# RHEED intensity in layer growth, Poisson growth and between

**Lecturer:** Height is counted in steps of size $a$ above a flat starting surface. $\theta_n$ is the fraction of columns with height at least $n$, without overhangs. The fraction whose top lies exactly at level $n$ is

$$p_n=\theta_n-\theta_{n+1},\qquad \sum_n p_n=1 .$$

Sums over $n$ run over all integers.

Kinematic means single scattering here. Every top cell is lit coherently and scatters with the same amplitude. Shadowing and scattering from buried cells are left out of the model.

## Problem 1: From coverages to intensity

*Find the specular intensity, relative to a flat surface, for electrons of wavelength $\lambda$ at glancing angle $\alpha$. Specialise it to neighbouring levels out of phase.*

**Student:** Why not add the intensities of the terraces?

**Lecturer:** Adding them would drop the interference between levels, and with it any dependence on their phase difference. With coherent illumination the amplitudes are added first.

**Solution.** In the specular direction the momentum transfer is perpendicular to the surface, so lateral position adds no phase. Raising a cell by one step changes the path by $2a\sin\alpha$ and the phase by

$$\varphi=\frac{4\pi a\sin\alpha}{\lambda}.$$

Up to a common sign convention for the phase, the amplitude relative to a flat surface is the average over columns:

$$A=\sum_n p_n e^{i\varphi n},\qquad I=|A|^2 .$$

Neighbouring levels are out of phase when $\varphi$ is an odd multiple of $\pi$. Then $e^{i\varphi n}=(-1)^n$ and

$$I=\Big[\sum_n(-1)^n(\theta_n-\theta_{n+1})\Big]^2 .$$

**Student:** So the intensity compares even levels with odd levels.

**Lecturer:** Yes. $A$ is the exposed even fraction minus the exposed odd fraction.

## Problem 2: Ideal layer growth

*Each layer is completed before the next begins. Find $I$ while the growing layer has coverage $\theta$.*

**Solution.** Two levels are exposed, the lower with fraction $1-\theta$ and the upper with fraction $\theta$. A common phase drops out of $|A|^2$, so

$$I=|1-\theta+\theta e^{i\varphi}|^2=1-4\theta(1-\theta)\sin^2\frac{\varphi}{2}.$$

Out of phase this becomes

$$I=(1-2\theta)^2 .$$

It falls from 1 to 0 at half coverage and returns to 1 at full coverage. The next layer repeats the same parabola.

**Student:** A parabola is smooth. Where would a cusp come from?

**Lecturer:** From the join. The slope is $dI/d\theta=-4(1-2\theta)$. It equals $+4$ at the end of a layer and $-4$ at the start of the next, so the maximum is a cusp. The period is one layer.

## Problem 3: No interlayer transport

*Cells arrive at random with rate $F$ per column and stay on the column where they land. Find $I(t)$.*

**Student:** The first layer still fills. I expect at least a weak oscillation.

**Lecturer:** Solve it first, then we look for one.

**Solution.** Layer $n$ gains a cell when an arrival lands on a column of height $n-1$:

$$\frac{d\theta_n}{dt}=F(\theta_{n-1}-\theta_n),\qquad n\ge1,$$

with $\theta_n=1$ for $n\le0$. Subtracting the equation for $n+1$ gives

$$\frac{dp_n}{dt}=F(p_{n-1}-p_n),\qquad p_0(0)=1 .$$

Here $p_n=0$ for $n<0$. Multiply by $e^{i\varphi n}$ and sum:

$$\frac{dA}{dt}=F(e^{i\varphi}-1)A,\qquad A=\exp[Ft(e^{i\varphi}-1)] .$$

Expanding $A$ in powers of $e^{i\varphi}$ returns the Poisson distribution $p_n=e^{-Ft}(Ft)^n/n!$. The intensity is

$$I=\exp\Big[-4Ft\sin^2\frac{\varphi}{2}\Big],$$

and out of phase

$$I=e^{-4Ft}.$$

**Student:** And where did my oscillation go?

**Lecturer:** Out of phase, $A=e^{-2Ft}$. The even levels therefore expose the fraction $(1+e^{-2Ft})/2$ and the odd levels $(1-e^{-2Ft})/2$. The odd levels never gain the majority. Since $A$ neither changes sign nor turns back, $I$ falls monotonically.

## Problem 4: One patch with interlayer transport

*To go between the two limits, divide the surface into independent patches of $M$ columns. Inside a patch, cells rearrange after each event so that at most one layer is incomplete. No transport links different patches. Find the out-of-phase amplitude of a patch holding $N$ net added cells, and resolve it into waves in $N$.*

**Student:** That looks like a model built to give the answer.

**Lecturer:** It is a model, and its premises are on the table. With $M=1$ an arrival stays on its column. With larger $M$ it can reach the lowest open level of its patch.

**Solution.** Write $N=mM+r$ with $0\le r<M$. Level $m$ exposes $1-r/M$ and level $m+1$ exposes $r/M$, so

$$a_N=(-1)^m\Big(1-\frac{2r}{M}\Big).$$

This is a triangular wave with $a_{N+M}=-a_N$ and period $2M$. Its Fourier sum therefore contains odd $j$ alone:

$$a_N=\sum_{j=1,3,\dots,2M-1}c_j e^{i\kappa_jN},\qquad \kappa_j=\frac{\pi j}{M}.$$

For the coefficients, take the second difference $a_{N+1}-2a_N+a_{N-1}$. Within one period it is $-4/M$ at $N=0$, $+4/M$ at $N=M$, and zero elsewhere. Its Fourier coefficient for odd $j$ is

$$\frac{1}{2M}\Big(-\frac4M-\frac4M\Big)=-\frac{4}{M^2}.$$

The second difference also multiplies each wave by $2\cos\kappa_j-2=-4\sin^2(\kappa_j/2)$. Hence

$$c_j=\frac{1}{M^2\sin^2(\kappa_j/2)} .$$

**Student:** What if a patch loses more cells than it gained?

**Lecturer:** Then $N$ is negative. The crystal below is taken to be the same material, and the formula continues with negative $m$.

## Problem 5: Births, deaths and damping

*Cells arrive at rate $b(t)$ and leave at rate $d(t)$ per column, independently of $N$. Find the intensity averaged over many patches, its late form, and its two limits.*

**Solution.** The probability $P_N$ of holding $N$ net cells obeys a birth-death equation:

$$\frac{dP_N}{dt}=Mb(P_{N-1}-P_N)+Md(P_{N+1}-P_N).$$

Multiply by $e^{i\kappa N}$ and sum over $N$. With $B=\int_0^t b\,dt'$ and $D=\int_0^t d\,dt'$, starting from $N=0$,

$$\langle e^{i\kappa N}\rangle=\exp\big[-M(B+D)(1-\cos\kappa)+iM(B-D)\sin\kappa\big].$$

The terms $j$ and $2M-j$ have equal $c_j$ and opposite imaginary parts. The average amplitude is thus real:

$$A=\sum_{j\ \mathrm{odd}}c_j\,e^{-M(B+D)(1-\cos\kappa_j)}\cos[M(B-D)\sin\kappa_j],\qquad I=A^2,$$

with $j$ from 1 to $2M-1$.

**Student:** That is a sum of many cosines. Where is the damped oscillation?

**Lecturer:** Let the net dose be $\Theta=B-D>0$, and keep $s=(B+D)/(B-D)$ fixed. For $M\ge2$ the smallest decay rate belongs to $j=1$ and its partner $2M-1$. With $\kappa=\pi/M$, the late amplitude is

$$A\simeq\frac{2}{M^2\sin^2(\kappa/2)}\,e^{-Ms\Theta(1-\cos\kappa)}\cos(M\Theta\sin\kappa).$$

Squaring the cosine halves its period. Successive maxima of this late intensity are spaced by

$$\Delta\Theta=\frac{\pi}{M\sin\kappa}=\frac{\kappa}{\sin\kappa},$$

and each is lower than the previous one by the factor

$$\rho=\exp\Big[-2\pi s\tan\frac{\kappa}{2}\Big].$$

**Student:** I object. Matter is conserved, so the period must be one layer.

**Lecturer:** One layer is the period of $a_N$ up to its sign, for a single patch. The detector sees an average over patches with different $N$. Take $M=2$, where the sum reduces to

$$I=e^{-4(B+D)}\cos^2[2(B-D)].$$

Its zeros are $\pi/2$ layers apart, although every added cell was counted.

**Student:** Then show me that both earlier results come back.

**Lecturer:** For $M=1$ and $D=0$, the single term $j=1$ has $c_1=1$ and $\kappa_1=\pi$. It gives $I=e^{-4B}$, which is Poisson growth with $B=Ft$.

For $M\to\infty$ at fixed $B$ and $D$, the ratio $N/M$ has mean $\Theta$ and variance $(B+D)/M$. The variance vanishes, so every patch follows the same triangular wave. Its square is $(1-2\theta)^2$, where $\theta$ is the fractional part of $\Theta$.

## Problem 6: Unit-cell oscillations in SrTiO₃ pulsed-laser deposition

*SrTiO₃ grows on SrTiO₃ in whole unit cells. Find an out-of-phase angle for a 20000 eV beam. Then predict the specular intensity after selected laser pulses and the meaning of one late oscillation.*

**Lecturer:** The step height is set to the compiled room-temperature lattice constant, $a=$ 3.905 Å (listed by Zhang 2017). The patch size is assumed to be $M=$ 40 columns. Each pulse is assumed to bring 0.055 cells per column, and 0.005 cells per column are assumed to leave before the next pulse.

**Student:** Your rates were functions of time. A laser delivers bursts.

**Lecturer:** Problem 5 allowed that. The rates enter through $B$ and $D$ alone. We read the intensity at the end of each pulse interval, after the rearrangement inside the patches.

**Solution.** For kinetic energy $E$, the relativistic electron wavelength is

$$\lambda=\frac{hc}{\sqrt{E^2+2Em_ec^2}},$$

which gives 0.0859 Å. We choose $\varphi=5\pi$, so $\sin\alpha=5\lambda/(4a)$. The glancing angle in vacuum is 1.58 degrees.

The net gain per pulse is 0.0500 layers, so one layer takes 20 pulses. The full sum of Problem 5 gives the patch column below. The two limiting columns use the same net dose with no departures.

| Pulses | Net layers | Ideal layer growth | Patch model | No interlayer transport |
|---:|---:|---:|---:|---:|
| 10 | 0.500 | 0 | 1.85 × 10⁻¹⁰ | 0.135 |
| 20 | 1.00 | 1 | 0.524 | 0.0183 |
| 30 | 1.50 | 0 | 2.60 × 10⁻⁶ | 0.00248 |
| 40 | 2.00 | 1 | 0.372 | 3.35 × 10⁻⁴ |
| 60 | 3.00 | 1 | 0.272 | 6.14 × 10⁻⁶ |

**Student:** The patch column rises again at full layers, but less each time.

**Lecturer:** That is the damped oscillation. After 60 pulses the leading pair of waves agrees with the full amplitude within 1 %. For that pair, each maximum is 0.744 times the previous one.

How much of the oscillation survives between the two limits? The out-of-phase intensity is plotted against the number of pulses for patches of 40 columns, with 0.055 cells per column arriving and 0.005 leaving per pulse, beside growth without interlayer transport at the same net dose and no departures. The patch maxima fall ever further below the line to which ideal layer growth returns at each full layer, while without interlayer transport the intensity only decays.

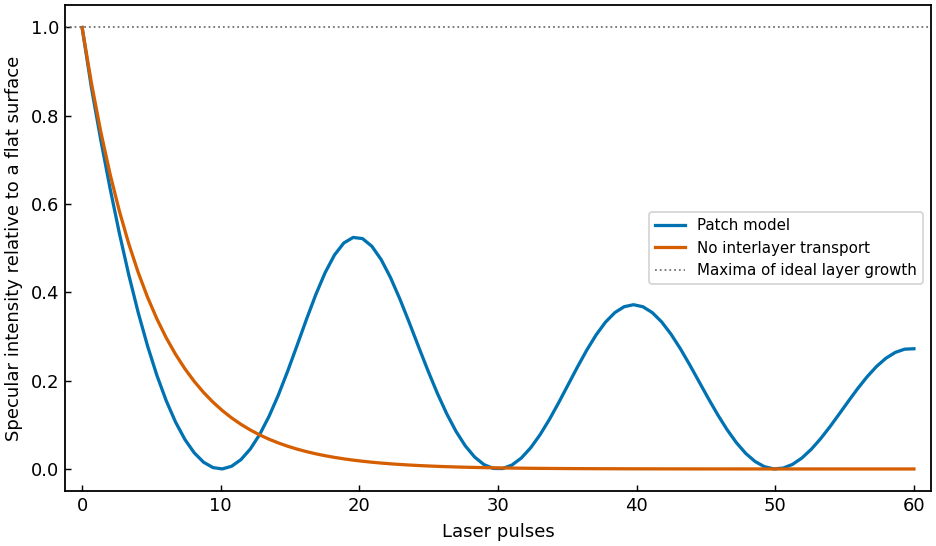

**Student:** And may I call each late oscillation one unit cell?

**Lecturer:** In this model the spacing of the late maxima corresponds to a net thickness of

$$a\,\frac{\kappa}{\sin\kappa},$$

which is 3.9090 Å. Counting it as one cell would understate the thickness gained per oscillation, which exceeds $a$ by 0.103 %.

**Student:** So what is the film thickness after the last row?

**Lecturer:** Use the net dose: 60 pulses add 1.17 nm. The oscillation reports how evenly the even and odd levels are exposed, while the dose balance fixes the mean thickness.